# Why would the H/D shift of $T_c$ in KH₂PO₄ follow bond geometry if tunnelling depends exponentially on mass?

**Question.** I am working through the tunnelling model of KH₂PO₄ and KD₂PO₄. Each hydrogen has two sites on its O–H–O bond, and the model lets the site separation differ between the two crystals. The tunnel splitting contains an exponential whose exponent grows as $\sqrt m$, so I expected the mass to control the isotope shift of $T_c$. The claim I am trying to understand is that the site separation controls it instead. How do both statements follow from one model, and under what condition?

---

**Answer.** The mass enters $T_c$ through the square of the ratio of tunnel splitting to coupling. The site separation enters through the coupling itself. When the ratio is small, geometry wins. Here is the derivation.

## Premises

1. The coordinate $x$ of one bond moves with effective mass $m$ in a double parabola with minima at $\pm a$:
$$V(x)=\tfrac12 k\,(|x|-a)^2,\qquad \omega=\sqrt{k/m}.$$
The site separation is $d=2a$. The mass $m$ includes any heavier ions that move along with the hydrogen.
2. The wells are well separated: $\lambda\equiv m\omega a^2/\hbar=\sqrt{km}\,a^2/\hbar\gg1$. Only the lowest doublet is kept.
3. Different bonds couple through $-\tfrac12\sum_{ij}K_{ij}x_ix_j$. All bonds are equivalent, $K_0=\sum_jK_{ij}>0$, and the order is uniform. The coupling is treated in mean field.
4. $k$ and $K_{ij}$ are the same in both crystals; $m$ and $a$ may differ.

## Step 1: the tunnel splitting

For $x>0$ set $y=(x-a)\sqrt{m\omega/\hbar}$ and $E=\hbar\omega(\tfrac12+\nu)$. The Schrödinger equation becomes
$$\psi''+(1+2\nu-y^2)\psi=0 .$$
The midpoint $x=0$ lies at $y=-\alpha$, with $\alpha=\sqrt\lambda$. By symmetry, the even state has $\psi'(-\alpha)=0$ and the odd state has $\psi(-\alpha)=0$.

For distant wells $\nu$ is small, so write $\psi=\varphi\,(1+\nu g)$ with $\varphi=e^{-y^2/2}$, which solves the equation at $\nu=0$. The terms of first order in $\nu$ give
$$(\varphi^2g')'=-2\varphi^2 .$$
Since $\psi$ must decay at large $y$, integration from $y$ to infinity gives
$$g'(y)=2e^{y^2}\int_y^\infty e^{-t^2}dt=\sqrt\pi\,e^{y^2}\operatorname{erfc}(y).$$
Normalise by $g(0)=0$. For large $\alpha$, $\operatorname{erfc}(-\alpha)\to2$, and L'Hôpital's rule applied to the integral of $g'$ gives
$$g'(-\alpha)\simeq2\sqrt\pi\,e^{\alpha^2},\qquad g(-\alpha)\simeq-\frac{\sqrt\pi}{\alpha}\,e^{\alpha^2}.$$
The second-order correction is smaller than the first by a factor of order $\nu\ln\alpha$, because its source integral $\int_{-\alpha}^{\infty}e^{-t^2}g\,dt$ grows as $\ln\alpha$. It drops out in this limit.

Now impose the two conditions:

- Odd: $1+\nu g(-\alpha)=0$, so $\nu_-=\alpha e^{-\alpha^2}/\sqrt\pi$.
- Even: $\alpha[1+\nu g(-\alpha)]+\nu g'(-\alpha)=0$, so $\nu_+=-\alpha e^{-\alpha^2}/\sqrt\pi$.

The splitting $W=\hbar\omega(\nu_--\nu_+)$ is therefore
$$\boxed{W=2\hbar\omega\sqrt{\frac{m\omega a^2}{\pi\hbar}}\;e^{-m\omega a^2/\hbar}}\tag{1}$$
At fixed $k$ and $a$ the exponent $\lambda=\sqrt{km}\,a^2/\hbar$ does scale as $\sqrt m$.

## Step 2: from bonds to pseudospins

Let $S^z=\pm\tfrac12$ label the states localised at $x=\pm a$. The even and odd combinations are eigenstates of $S^x$, and they differ in energy by $W$. Within the doublet, parity removes the diagonal elements of $x$ in the even and odd states, and for distant wells $x=2aS^z$. Hence
$$H=-W\sum_iS_i^x-\tfrac12\sum_{ij}J_{ij}S_i^zS_j^z,\qquad J_{ij}=4a^2K_{ij},$$
$$J_0=\sum_jJ_{ij}=4a^2K_0\propto a^2.\tag{2}$$

## Step 3: the transition temperature

In mean field each bond has the Hamiltonian $-WS^x-J_0sS^z$, where $s=\langle S^z\rangle$. Its two levels are separated by $\Delta=\sqrt{W^2+J_0^2s^2}$, and the thermal average gives
$$s=\frac{J_0s}{2\Delta}\tanh\frac{\Delta}{2k_BT}.$$
For $s\neq0$ this requires $\tanh(\Delta/2k_BT)/\Delta=2/J_0$. The left side falls as $\Delta$ grows, so a solution with $s\ne0$ exists when the left side at $\Delta=W$ exceeds $2/J_0$. The boundary is
$$\tanh\frac{W}{2k_BT_c}=\frac{2W}{J_0}
\quad\Longrightarrow\quad
k_BT_c=\frac{W}{2\operatorname{artanh}(2W/J_0)},\qquad W<\frac{J_0}{2}.\tag{3}$$
With $r=W/J_0$ and $\operatorname{artanh}u=u+u^3/3+\dots$,
$$k_BT_c=\frac{J_0}{4}\left[1-\frac43\left(\frac{W}{J_0}\right)^2+O(r^4)\right].\tag{4}$$

## Step 4: separating mass from geometry

From (1) at fixed $k$,
$$d\ln W=-\left(\tfrac14+\tfrac\lambda2\right)d\ln m+(1-2\lambda)\,d\ln a .$$
Also $d\ln J_0=2\,d\ln a$. Differentiating the logarithm of (4) to order $r^2$ gives
$$d\ln T_c=2\,d\ln a+\tfrac23r^2(1+2\lambda)\left(d\ln m+4\,d\ln a\right).\tag{5}$$
The exponential sensitivity has become the factor $1+2\lambda$, but it is multiplied by $r^2$. So for $r^2(1+2\lambda)\ll1$, and $d\ln m$ not large compared with $d\ln a$,
$$\boxed{d\ln T_c\simeq2\,d\ln a}$$

For a finite change, (2) and (3) give
$$\frac{T_c^D}{T_c^H}=\left(\frac{a_D}{a_H}\right)^2\frac{F(r_D)}{F(r_H)},\qquad F(r)=\frac{2r}{\operatorname{artanh}2r}.\tag{6}$$
$F$ decreases from 1 as $r$ grows, since $\operatorname{artanh}(u)/u=1+u^2/3+u^4/5+\dots$. At fixed $a$, an increase of mass can therefore raise $T_c$ by at most the factor $1/F(r_H)$, which is reached when tunnelling stops altogether.

## Numbers for a model crystal

All inputs are assumed parameters of a model crystal:

- site separations $d_H=$ 0.34 Å and $d_D=$ 0.45 Å;

- effective masses of 5 amu and 6 amu, for a hydrogen isotope with co-moving heavier ions;
- $\hbar\omega_H=$ 120 meV, which fixes the common $k$;
- $J_0=$ 45 meV at the smaller separation, which fixes $K_0$.

Equations (1)–(3) then give:

| Case | $\lambda$ | $W$ (meV) | $J_0$ (meV) | $T_c$ (K) |
|---|---|---|---|---|
| H mass, H separation | 4.15 | 4.36 | 45 | 129 |
| D mass, H separation | 4.54 | 2.80 | 45 | 130 |
| D mass, D separation | 7.96 | 0.122 | 78.8 | 229 |

Changing the mass alone multiplies $T_c$ by 1.008. Even an infinite mass would give no more than 1.013. Changing both mass and separation gives 1.77, while the scaling of $J_0$ alone predicts
$$\left(\frac{d_D}{d_H}\right)^2=1.75.$$

The condition $W\ll J_0$ carries the argument. Keep the same $k$, $a_H$ and $J_0$, but let a mass of 1 amu tunnel. Solving the boundary conditions of Step 1 numerically, without expanding in $\nu$, gives $W=$ 63.8 meV. This exceeds $J_0/2$, so by (3) that model has no ordered phase. The geometric rule thus holds here because the assumed tunnelling unit is heavy enough to make $W$ small; the strong mass dependence of $W$ then has little effect on $T_c$.

Step 4, the separation of mass from geometry, is illustrated by $T_c$ from (1)–(3), plotted against the effective mass for site separations of 0.34 Å and 0.45 Å, with $k$ and $K_0$ held fixed. Between the two marked masses each curve is nearly flat, whereas the step from the smaller to the larger separation raises $T_c$ strongly.

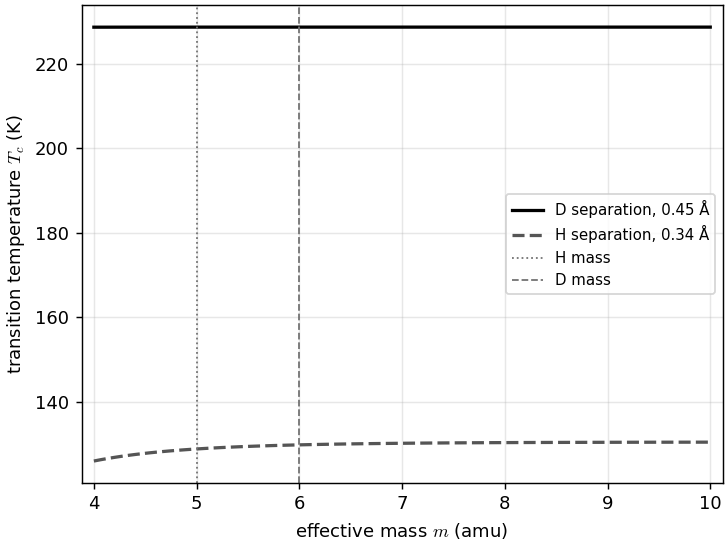

